\section*{Loss of Wigner negativity under linear damping}

\subsection*{1. Premises}

\textbf{(P1)} The system is one bosonic mode of angular frequency $\omega$, with $[a,a^\dagger]=1$. Number states are $|m\rangle$. Coherent states obey $a|\alpha\rangle=\alpha|\alpha\rangle$ and $\int d^2\alpha\,|\alpha\rangle\langle\alpha|=\pi$, where $\alpha=x+iy$ and $d^2\alpha=dx\,dy$. The state $\rho$ is a positive operator of unit trace.

\textbf{(P2)} In the frame rotating at $\omega$ the state obeys the Lindblad equation of linear damping,
\begin{equation}\label{eq:master}
\begin{split}
\frac{d\rho}{dt}={}&\gamma(\bar n+1)\Bigl(a\rho a^\dagger-\tfrac12\{a^\dagger a,\rho\}\Bigr)\\
&+\gamma\bar n\Bigl(a^\dagger\rho a-\tfrac12\{aa^\dagger,\rho\}\Bigr),
\end{split}
\end{equation}
where $\{\,,\}$ is the anticommutator.

\textbf{(P3)} The rate $\gamma>0$ and the reservoir occupation $\bar n\ge0$ are constant. For a reservoir at temperature $T$,
\begin{equation}\label{eq:bose}
\bar n=\frac{1}{e^{\hbar\omega/k_BT}-1}.
\end{equation}

Three functions of time are used throughout:
\begin{equation}\label{eq:defs}
\eta=e^{-\gamma t},\qquad v=(2\bar n+1)(1-\eta),\qquad \sigma=\eta+v=1+2\bar n(1-\eta).
\end{equation}

\subsection*{2. Ordered quasiprobabilities}

The displacement operator is the unitary $D(\xi)=\exp(\xi a^\dagger-\xi^*a)$. The commutator of the two terms in the exponent is a number, so the Baker--Campbell--Hausdorff formula gives
\begin{equation}\label{eq:bch}
D(\xi)=e^{-|\xi|^2/2}\,e^{\xi a^\dagger}e^{-\xi^*a}=e^{|\xi|^2/2}\,e^{-\xi^*a}e^{\xi a^\dagger}.
\end{equation}
Define the characteristic function and its $s$-ordered version by
\begin{equation}\label{eq:chi}
\chi(\xi)=\mathrm{Tr}[\rho D(\xi)],\qquad \chi_s(\xi)=\chi(\xi)\,e^{s|\xi|^2/2}.
\end{equation}
The function $\chi$ is continuous, with $\chi(0)=1$, $|\chi|\le1$ and $\chi(-\xi)=\chi(\xi)^*$. For $s\le0$ the $s$-ordered quasiprobability $W_s$ is defined by the Fourier pair
\begin{equation}\label{eq:pair}
\begin{split}
W_s(\alpha)&=\frac{1}{\pi^2}\int d^2\xi\;\chi_s(\xi)\,e^{\alpha\xi^*-\alpha^*\xi},\\
\chi_s(\xi)&=\int d^2\alpha\;W_s(\alpha)\,e^{\xi\alpha^*-\xi^*\alpha}.
\end{split}
\end{equation}
For $s<0$ the first integral converges absolutely, because $|\chi|\le1$. For $s=0$ it is a transform of a square-integrable function, because $\int d^2\xi\,|\chi|^2=\pi\,\mathrm{Tr}\rho^2$. The symmetry of $\chi$ makes $W_s$ real, and $\chi_s(0)=1$ normalises an integrable $W_s$ to one.

The Wigner function is $W\equiv W_0$. Its negativity is measured by the negative volume
\begin{equation}\label{eq:negvol}
\mathcal N=\int d^2\alpha\;\max\{-W(\alpha),0\}.
\end{equation}
Returning to the laboratory frame replaces $\chi(\xi)$ by $\chi(\xi e^{i\omega t})$, hence $W(\alpha)$ by $W(\alpha e^{i\omega t})$. A rigid rotation leaves $\mathcal N$ unchanged, so the rotating frame suffices.

\paragraph{A Gaussian integral.}
Let $\mu>0$, and let $u,w$ be independent complex numbers. Put $\xi=p+ik$. Then $u\xi^*-w\xi=(u-w)p-i(u+w)k$, and the integrals over $p$ and $k$ factorise:
\begin{equation}\label{eq:gauss}
\begin{split}
\int d^2\xi\;e^{-\mu|\xi|^2+u\xi^*-w\xi}
&=\frac{\pi}{\mu}\exp\frac{(u-w)^2-(u+w)^2}{4\mu}\\
&=\frac{\pi}{\mu}\,e^{-uw/\mu}.
\end{split}
\end{equation}
For the vacuum, $\chi=e^{-|\xi|^2/2}$ by \eqref{eq:bch}, and \eqref{eq:gauss} gives $W=(2/\pi)e^{-2|\alpha|^2}$. This fixes the scale of the phase plane.

\paragraph{Lemma 1: lowering $s$ is Gaussian smoothing.}
For $s'<s\le0$, definition \eqref{eq:chi} gives $\chi_{s'}=\chi_s\,e^{-(s-s')|\xi|^2/2}$. The transform of a product is a convolution. The transform of the Gaussian factor follows from \eqref{eq:gauss} with $\mu=(s-s')/2$. Hence
\begin{equation}\label{eq:smooth}
W_{s'}(\alpha)=\frac{2}{\pi(s-s')}\int d^2\alpha'\;W_s(\alpha')\exp\Bigl[-\frac{2|\alpha-\alpha'|^2}{s-s'}\Bigr].
\end{equation}
The kernel is strictly positive. Also, $W_s$ cannot vanish almost everywhere, since $\chi_s$ is continuous and $\chi_s(0)=1$. So if $W_s\ge0$ everywhere, then $W_{s'}>0$ everywhere.

\paragraph{Lemma 2: $W_{-1}$ is non-negative.}
By the second form in \eqref{eq:bch}, $\chi_{-1}=\mathrm{Tr}[\rho\,e^{-\xi^*a}e^{\xi a^\dagger}]$. Insert the coherent-state resolution of the identity between the two exponentials. The operator $a$ then acts on $|\alpha\rangle$ and $a^\dagger$ on $\langle\alpha|$:
\begin{equation}
\chi_{-1}(\xi)=\int\frac{d^2\alpha}{\pi}\,\langle\alpha|\rho|\alpha\rangle\,e^{\xi\alpha^*-\xi^*\alpha}.
\end{equation}
Compare with \eqref{eq:pair}. Uniqueness of the Fourier transform identifies $W_{-1}$ with the Husimi function,
\begin{equation}\label{eq:husimi}
W_{-1}(\alpha)=Q(\alpha)\equiv\frac{1}{\pi}\langle\alpha|\rho|\alpha\rangle\ge0,
\end{equation}
where the inequality is the positivity of $\rho$. With Lemma 1, every state has $W_s\ge0$ at $s=-1$ and $W_s>0$ for $s<-1$.

\subsection*{3. Equation of motion of $\chi$}

Take first a state of finite mean photon number, so that $\chi$ is differentiable. Multiply \eqref{eq:master} by an operator $X$ and take the trace. Cyclic permutation gives $d\langle X\rangle/dt=\langle\mathcal L^\dagger X\rangle$, with
\begin{equation}\label{eq:adjoint}
\begin{split}
\mathcal L^\dagger X={}&\frac{\gamma(\bar n+1)}{2}\Bigl(a^\dagger[X,a]+[a^\dagger,X]a\Bigr)\\
&+\frac{\gamma\bar n}{2}\Bigl(a[X,a^\dagger]+[a,X]a^\dagger\Bigr).
\end{split}
\end{equation}
For $X=a^\dagger a$ the two brackets equal $-2a^\dagger a$ and $2(a^\dagger a+1)$. Thus $\mathcal L^\dagger(a^\dagger a)=-\gamma(a^\dagger a-\bar n)$, and
\begin{equation}\label{eq:energy}
\langle a^\dagger a\rangle_t=\eta\,\langle a^\dagger a\rangle_0+(1-\eta)\,\bar n.
\end{equation}
So $\gamma$ is the energy decay rate, and $\eta$ is the transmission: the fraction of the initial photon number that remains.

Now take $X=D(\xi)$. The displacement property $D^\dagger aD=a+\xi$ and its adjoint give
\begin{equation}\label{eq:comm}
[a,D]=\xi D,\qquad [a^\dagger,D]=\xi^*D.
\end{equation}
Abbreviate $K=\xi a^\dagger D-\xi^*Da$. The first bracket in \eqref{eq:adjoint} is $-K$. The second is $-\xi^*aD+\xi Da^\dagger$, and reordering both terms with \eqref{eq:comm} turns it into $K-2|\xi|^2D$. The terms in $\bar nK$ cancel:
\begin{equation}\label{eq:LD}
\mathcal L^\dagger D=-\frac{\gamma}{2}K-\gamma\bar n|\xi|^2D.
\end{equation}
To express $K$ by derivatives, differentiate the first form in \eqref{eq:bch}, treating $\xi$ and $\xi^*$ as independent:
\begin{equation}
\partial_\xi D=\Bigl(a^\dagger-\frac{\xi^*}{2}\Bigr)D,\qquad
\partial_{\xi^*}D=-D\Bigl(a+\frac{\xi}{2}\Bigr).
\end{equation}
Hence $K=(\xi\partial_\xi+\xi^*\partial_{\xi^*})D+|\xi|^2D$. Insert this in \eqref{eq:LD} and take the expectation value:
\begin{equation}\label{eq:pde}
\partial_t\chi+\frac{\gamma}{2}\bigl(\xi\partial_\xi+\xi^*\partial_{\xi^*}\bigr)\chi
=-\gamma\Bigl(\bar n+\frac12\Bigr)|\xi|^2\chi.
\end{equation}
The term $\tfrac12$ comes from operator ordering and survives at $\bar n=0$.

\subsection*{4. Solution}

Equation \eqref{eq:pde} is linear and of first order, so the method of characteristics applies. Fix $\xi$ and $t$, and follow the curve
\begin{equation}
\xi(t')=\xi\,e^{-\gamma(t-t')/2},\qquad 0\le t'\le t,
\end{equation}
which runs from $\sqrt\eta\,\xi$ to $\xi$. On it $d\xi/dt'=\gamma\xi(t')/2$, so the left side of \eqref{eq:pde} is a total derivative:
\begin{equation}
\frac{d}{dt'}\chi\bigl(\xi(t'),t'\bigr)
=-\gamma\Bigl(\bar n+\frac12\Bigr)|\xi|^2e^{-\gamma(t-t')}\,\chi\bigl(\xi(t'),t'\bigr).
\end{equation}
Integrate, using $\int_0^t\gamma e^{-\gamma(t-t')}dt'=1-\eta$:
\begin{equation}\label{eq:sol}
\chi(\xi,t)=\chi(\sqrt\eta\,\xi,0)\,e^{-v|\xi|^2/2}.
\end{equation}

The restriction to finite photon number can now be dropped. Such states are dense in the trace norm. Lindblad evolution does not increase the trace-norm distance between states, and $|\chi_\rho-\chi_{\rho'}|\le\|\rho-\rho'\|_1$ because $D$ is unitary. Both sides of \eqref{eq:sol} are therefore continuous in the initial state, and \eqref{eq:sol} holds for every state.

\paragraph{Damping as a change of ordering.}
Let a superscript $(0)$ mark functions of the initial state. Put $\xi'=\sqrt\eta\,\xi$. The Gaussian in \eqref{eq:sol} becomes $e^{-v|\xi'|^2/2\eta}$, which is the ordering factor of \eqref{eq:chi} with $s=-v/\eta$. Thus $\chi(\xi,t)=\chi_s^{(0)}(\xi')$. In the transform \eqref{eq:pair}, $d^2\xi=d^2\xi'/\eta$, so
\begin{equation}
W(\alpha,t)=\frac{1}{\pi^2\eta}\int d^2\xi'\;\chi_s^{(0)}(\xi')
\exp\frac{\alpha\xi'^*-\alpha^*\xi'}{\sqrt\eta}.
\end{equation}
The integral is that of \eqref{eq:pair} at the point $\alpha/\sqrt\eta$:
\begin{equation}\label{eq:main}
\boxed{\;W(\alpha,t)=\frac1\eta\,W_s^{(0)}\Bigl(\frac{\alpha}{\sqrt\eta}\Bigr),\qquad
s=-(2\bar n+1)\,\frac{1-\eta}{\eta}\;}
\end{equation}
The Wigner function at time $t$ is a rescaled $s$-ordered function of the initial state. The parameter $s=-(2\bar n+1)(e^{\gamma t}-1)$ falls monotonically from $0$ to $-\infty$.

\paragraph{The propagator.}
For $t>0$, express $W_s^{(0)}$ through the initial Wigner function by \eqref{eq:smooth}, and use $\eta|s|=v$:
\begin{equation}\label{eq:kernel}
\begin{split}
W(\alpha,t)&=\int d^2\alpha'\;G(\alpha,\alpha';t)\,W(\alpha',0),\\
G(\alpha,\alpha';t)&=\frac{2}{\pi v}\exp\Bigl[-\frac{2|\alpha-\sqrt\eta\,\alpha'|^2}{v}\Bigr].
\end{split}
\end{equation}
The kernel is positive and $\int d^2\alpha\,G=1$. It contracts the plane by $\sqrt\eta$ and adds the variance $v/4$ to each of $x$ and $y$. Differentiation shows that $G$, and with it $W$, obeys the Fokker--Planck equation
\begin{equation}\label{eq:fp}
\partial_tW=\frac\gamma2\bigl[\partial_x(xW)+\partial_y(yW)\bigr]
+\frac{\gamma(2\bar n+1)}{8}\bigl(\partial_x^2+\partial_y^2\bigr)W.
\end{equation}

\subsection*{5. Loss of negativity}

\paragraph{The negative volume cannot grow.}
Let $t_2>t_1$. The coefficients in \eqref{eq:master} are constant, so \eqref{eq:kernel} also propagates $W$ from $t_1$ to $t_2$. Since $G>0$,
\begin{equation}
-W(\alpha,t_2)\le\int d^2\alpha'\;G(\alpha,\alpha';t_2-t_1)\,\max\{-W(\alpha',t_1),0\}.
\end{equation}
The right side is non-negative, so it also bounds $\max\{-W(\alpha,t_2),0\}$. Integrate over $\alpha$ and use the normalisation of $G$:
\begin{equation}\label{eq:mono}
\mathcal N(t_2)\le\mathcal N(t_1).
\end{equation}

\paragraph{It vanishes after a finite time.}
The rescaling in \eqref{eq:main} preserves signs. By Lemmas 1 and 2, $W(\alpha,t)\ge0$ as soon as $s\le-1$. This condition reads $(2\bar n+1)(1-\eta)\ge\eta$, or
\begin{equation}\label{eq:etastar}
\eta\le\eta_*=\frac{2\bar n+1}{2\bar n+2}.
\end{equation}
With $\eta=e^{-\gamma t}$ we obtain, for every initial state of a mode obeying (P1)--(P3),
\begin{equation}\label{eq:tstar}
\boxed{\;W(\alpha,t)\ge0\ \text{ for all }\alpha\quad\text{if}\quad
t\ge t_*=\frac1\gamma\ln\frac{2\bar n+2}{2\bar n+1}\;}
\end{equation}
At $t_*$ the Wigner function is the rescaled initial Husimi function,
\begin{equation}\label{eq:atstar}
W(\alpha,t_*)=\frac{1}{\eta_*}\,Q^{(0)}\Bigl(\frac{\alpha}{\sqrt{\eta_*}}\Bigr),
\end{equation}
and for $t>t_*$ it is strictly positive.

At $\bar n=0$ the threshold is $\eta_*=\tfrac12$, that is $\gamma t_*=\ln2$. The form $\gamma t_*=\ln[1+1/(2\bar n+1)]$ shows that $t_*$ decreases with $\bar n$, and that $(2\bar n+1)\gamma t_*\to1$ as $\bar n\to\infty$. The inequality $\ln(1+u)\le u$ for $u\ge0$ bounds the thermal shift:
\begin{equation}\label{eq:shift}
0\le\ln2-\gamma t_*=\ln\Bigl(1+\frac{\bar n}{\bar n+1}\Bigr)\le\bar n.
\end{equation}

\paragraph{The bound is attained.}
Let the initial Husimi function have a zero, $Q^{(0)}(\alpha_0)=0$. Take $t<t_*$, so that $s>-1$. If $W_s^{(0)}$ were non-negative everywhere, Lemma 1 with $s'=-1$ would give $Q^{(0)}(\alpha_0)>0$, a contradiction. So $W_s^{(0)}$ has a negative region, and by \eqref{eq:main} so has $W(\alpha,t)$.

Every state whose Husimi function has a zero therefore stays Wigner-negative for all $t<t_*$. This covers every state without a vacuum component, because $Q(0)=\langle0|\rho|0\rangle/\pi$, and in particular all number states with $m\ge1$. No shorter time can replace $t_*$ in \eqref{eq:tstar}.

\subsection*{6. One photon}

Take $\rho(0)=|1\rangle\langle1|$. Use $e^{-\xi^*a}|1\rangle=|1\rangle-\xi^*|0\rangle$ and $\langle1|e^{\xi a^\dagger}=\langle1|+\xi\langle0|$ in \eqref{eq:bch}. This gives $\chi(\xi,0)=(1-|\xi|^2)e^{-|\xi|^2/2}$, and by \eqref{eq:sol}
\begin{equation}
\chi(\xi,t)=\bigl(1-\eta|\xi|^2\bigr)e^{-\sigma|\xi|^2/2}.
\end{equation}
Under the integral \eqref{eq:gauss}, a factor $-|\xi|^2$ is produced by $\partial_\mu$. Hence
\begin{equation}
W(\alpha,t)=\bigl(1+\eta\,\partial_\mu\bigr)\frac{e^{-|\alpha|^2/\mu}}{\pi\mu}\bigg|_{\mu=\sigma/2}.
\end{equation}
Carry out the derivative and introduce
\begin{equation}\label{eq:q}
q=\frac{2\eta}{\sigma}=\frac{2}{1-s}.
\end{equation}
This parameter falls monotonically from $2$ at $t=0$ and passes through $1$ at $t_*$. The result is
\begin{equation}\label{eq:photon}
W(\alpha,t)=\frac{2}{\pi\sigma}\,e^{-2|\alpha|^2/\sigma}
\Bigl[1-q+q\,\frac{2|\alpha|^2}{\sigma}\Bigr].
\end{equation}
For $q>1$ the bracket is negative on a disc $|\alpha|<r_0$. The central value and the radius are
\begin{equation}\label{eq:disc}
W(0,t)=\frac{2(1-q)}{\pi\sigma},\qquad r_0=\sqrt{\frac{\sigma(q-1)}{2q}}.
\end{equation}
The disc shrinks to a point at $t_*$, as Section 5 requires.

For the negative volume put $\zeta=2|\alpha|^2/\sigma$, so that $d^2\alpha=(\pi\sigma/2)\,d\zeta$ after the angular integration. The edge of the disc is at $\zeta_0=1-1/q$. For $q\ge1$,
\begin{equation}\label{eq:photonvol}
\begin{split}
\mathcal N&=q\int_0^{\zeta_0}(\zeta_0-\zeta)\,e^{-\zeta}\,d\zeta
=q\bigl(\zeta_0-1+e^{-\zeta_0}\bigr)\\
&=q\,e^{1/q-1}-1.
\end{split}
\end{equation}
It starts at $2e^{-1/2}-1$. Expansion about $q=1$ gives $\mathcal N=\tfrac12(q-1)^2+O((q-1)^3)$, so the negative volume vanishes quadratically at $t_*$.

At $\bar n=0$ the threshold can be read off from the populations $P_m=\langle m|\rho|m\rangle$. Equation \eqref{eq:master} keeps $\rho$ diagonal and gives $\dot P_1=-\gamma P_1=-\dot P_0$, so
\begin{equation}
\rho(t)=\eta\,|1\rangle\langle1|+(1-\eta)\,|0\rangle\langle0|.
\end{equation}
At the origin the Wigner functions of $|1\rangle$ and $|0\rangle$ equal $-2/\pi$ and $+2/\pi$. Hence $W(0,t)=(2/\pi)(1-2\eta)$, in agreement with \eqref{eq:disc}. The sign changes when the photon is as likely to be lost as to survive.

Compared with a reservoir at $\bar n=0$, a warm one removes the negativity of the photon sooner, as the figure shows by the central value $W(0,t)$ of \eqref{eq:disc} against $\gamma t$ for $\bar n=0$, $\tfrac12$ and $2$. All three curves start at $-2/\pi$ and cross zero at the threshold \eqref{eq:tstar}, which lies at $\gamma t_*=0.693$, $0.405$ and $0.182$, respectively.

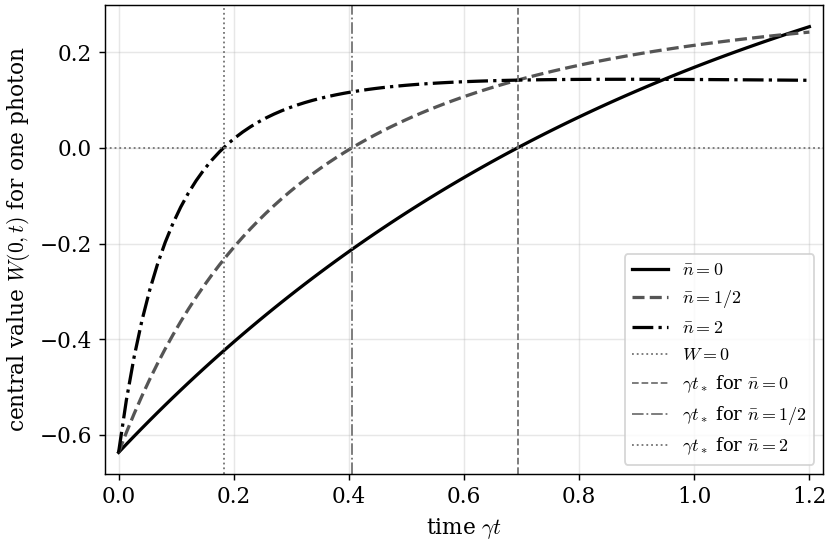

\subsection*{7. Cat state}

Take an even superposition of two coherent states with amplitudes $\pm\beta$. A rotation of the phase plane makes $\beta$ real and positive. Since $\langle-\beta|\beta\rangle=e^{-2\beta^2}$,
\begin{equation}
|\psi\rangle=\frac{|\beta\rangle+|{-\beta}\rangle}{\sqrt M},\qquad M=2\bigl(1+e^{-2\beta^2}\bigr).
\end{equation}
The density operator is a sum of four dyads $|\beta_1\rangle\langle\beta_2|$ with $\beta_1,\beta_2=\pm\beta$. The evolution is linear, so each can be treated separately. By \eqref{eq:bch}, a dyad has
\begin{equation}
\chi(\xi,0)=\langle\beta_2|D(\xi)|\beta_1\rangle
=\langle\beta_2|\beta_1\rangle\,e^{\xi\beta_2-\xi^*\beta_1-|\xi|^2/2}.
\end{equation}
Apply \eqref{eq:sol}, then \eqref{eq:gauss} with $\mu=\sigma/2$, $u=\alpha-\sqrt\eta\,\beta_1$ and $w=\alpha^*-\sqrt\eta\,\beta_2$. The dyad contributes
\begin{equation}\label{eq:dyad}
\frac{2\langle\beta_2|\beta_1\rangle}{\pi\sigma}
\exp\Bigl[-\frac{2}{\sigma}\bigl(\alpha-\sqrt\eta\,\beta_1\bigr)\bigl(\alpha^*-\sqrt\eta\,\beta_2\bigr)\Bigr].
\end{equation}
Write $b=\sqrt\eta\,\beta$. The diagonal dyads give Gaussians centred at $\pm b$. For the other two, $(\alpha\mp b)(\alpha^*\pm b)=|\alpha|^2-b^2\pm2iby$. The sum is
\begin{equation}\label{eq:cat}
\begin{split}
W(\alpha,t)=\frac{2}{\pi\sigma M}\Bigl[&e^{-2|\alpha-b|^2/\sigma}+e^{-2|\alpha+b|^2/\sigma}\\
&+2C\,e^{-2|\alpha|^2/\sigma}\cos\frac{4by}{\sigma}\Bigr],
\end{split}
\end{equation}
with
\begin{equation}\label{eq:C}
C(t)=\exp\Bigl[-2\beta^2\Bigl(1-\frac\eta\sigma\Bigr)\Bigr]=e^{-2\beta^2v/\sigma}=e^{-(2-q)\beta^2}.
\end{equation}
We call $C$ the coherence. It is the height of the fringe envelope divided by the summed heights of the two Gaussians, and $C(0)=1$.

\paragraph{Initial rate.}
At $t=0$ we have $v=0$, $\sigma=1$ and $\dot v=(2\bar n+1)\gamma$. Therefore
\begin{equation}\label{eq:rate}
\Gamma=-\frac{d\ln C}{dt}\bigg|_{t=0}=2(2\bar n+1)\gamma\beta^2.
\end{equation}
At $\bar n=0$, with $\beta^2$ written as $|\beta|^2$ for an arbitrary orientation,
\begin{equation}\label{eq:ratezero}
\boxed{\;C=e^{-2|\beta|^2(1-\eta)},\qquad \Gamma=2\gamma|\beta|^2\;}
\end{equation}
In this case $\sigma=1$, and \eqref{eq:dyad} is a multiple of the Wigner function of a dyad with amplitudes $\pm b$. The multiple is $1$ for the diagonal dyads and $e^{-2\beta^2}/e^{-2b^2}=C$ for the others:
\begin{equation}
\rho(t)=\frac1M\Bigl[|b\rangle\langle b|+|{-b}\rangle\langle-b|
+C\bigl(|b\rangle\langle-b|+|{-b}\rangle\langle b|\bigr)\Bigr].
\end{equation}
So $C$ is the weight of the off-diagonal terms. Its initial decay rate is $2|\beta|^2$ times the energy decay rate.

\paragraph{Two time scales.}
Return to general $\bar n$. For $2\beta^2>1$, $C$ reaches $1/e$ when $2\beta^2v=\eta+v$, that is when $v/\eta=1/(2\beta^2-1)$. With $v/\eta=(2\bar n+1)(e^{\gamma t}-1)$ this happens at
\begin{equation}\label{eq:tc}
t_c=\frac1\gamma\ln\Bigl[1+\frac{1}{(2\bar n+1)(2\beta^2-1)}\Bigr].
\end{equation}
Thus $t_c<t_*$ for $\beta>1$, and $\Gamma t_c\to1$ as $\beta\to\infty$. For a large cat the initial rate sets the lifetime of the coherence.

The sign of $W$ follows a different clock. Factor $e^{-2|\alpha|^2/\sigma}$ out of \eqref{eq:cat} and use $2b^2/\sigma=q\beta^2$:
\begin{equation}\label{eq:catsign}
W=\frac{4\,e^{-2|\alpha|^2/\sigma}}{\pi\sigma M}
\Bigl[e^{-q\beta^2}\cosh\frac{4bx}{\sigma}+e^{-(2-q)\beta^2}\cos\frac{4by}{\sigma}\Bigr].
\end{equation}
The bracket is smallest where $x=0$ and the cosine is $-1$. Its minimum $e^{-q\beta^2}-e^{-(2-q)\beta^2}$ is negative for $q>1$ and non-negative for $q\le1$. A cat of any size therefore has negative regions up to $t_*$.

Their volume is controlled by $C$. In \eqref{eq:cat}, drop the two positive Gaussians and bound the cosine by one. Since $\int d^2\alpha\,e^{-2|\alpha|^2/\sigma}=\pi\sigma/2$,
\begin{equation}
\mathcal N(t)\le\frac{2C}{M}\le C(t).
\end{equation}
At any fixed $t>0$ this bound falls exponentially with $\beta^2$, although $t_*$ is independent of $\beta$.

\subsection*{8. Illustration: one photon in a fibre}

Model a silica fibre as a line with an assumed attenuation $A=0.2$ dB/km, an assumed vacuum wavelength $\lambda=1550$ nm and an assumed reservoir temperature $T=300$ K. The photon occupies one wave-packet mode of fixed shape, with $\omega=2\pi c/\lambda$ and $c$ the speed of light. We take this mode to obey (P1)--(P3) and to travel at a constant group velocity $c_g$.

At distance $z=c_gt$, put $\gamma t=\kappa z$ with $\kappa=\gamma/c_g$. By \eqref{eq:energy} $\eta$ is the power transmission, so the definition of the decibel gives
\begin{equation}
\eta=10^{-Az/(10\,\mathrm{dB})}=e^{-\kappa z},\qquad
\kappa=\frac{A\ln10}{10\,\mathrm{dB}}.
\end{equation}
Here $\kappa=0.0461\ \mathrm{km}^{-1}$ and $1/\kappa=21.7$ km. The group velocity drops out of all distances.

The ratio $\hbar\omega/k_BT$ is $30.9$, and \eqref{eq:bose} gives $\bar n=3.7 \times 10^{-14}$. By \eqref{eq:etastar} and \eqref{eq:tstar} the threshold lies at $\eta_*=0.500$, a loss of $3.01$ dB, reached at
\begin{equation}
z_*=\frac1\kappa\ln\frac{2\bar n+2}{2\bar n+1}=15.05\ \mathrm{km}.
\end{equation}
By \eqref{eq:shift}, the thermal occupation shortens this distance from its zero-temperature value $(\ln2)/\kappa$ by at most $\bar n/\kappa=0.79$ nm.

Equations \eqref{eq:disc} and \eqref{eq:photonvol} give the central value, the radius of the negative disc and the negative volume along the model fibre.

\begin{center}
\begin{tabular}{ccccc}
\hline
$z$ (km) & $\eta$ & $W(0)$ & $r_0$ & $\mathcal N$\\
\hline
$0$ & $1$ & $-0.637$ & $0.500$ & $0.2131$\\
$3$ & $0.871$ & $-0.472$ & $0.461$ & $0.1378$\\
$6$ & $0.759$ & $-0.329$ & $0.413$ & $0.0789$\\
$9$ & $0.661$ & $-0.205$ & $0.349$ & $0.0361$\\
$12$ & $0.575$ & $-0.096$ & $0.256$ & $0.0095$\\
$15.05$ & $0.500$ & $0$ & $0$ & $0$\\
$20$ & $0.398$ & $0.130$ & no disc & $0$\\
\hline
\end{tabular}
\end{center}

Solving \eqref{eq:photonvol} for half the initial negative volume gives $q=1.63$. This is reached at $z=4.49$ km, where the transmission is still $0.813$. The remainder disappears at $z_*=15.05$ km. From there on, the Wigner function in the model fibre is non-negative for the single photon and for every other state launched into the mode.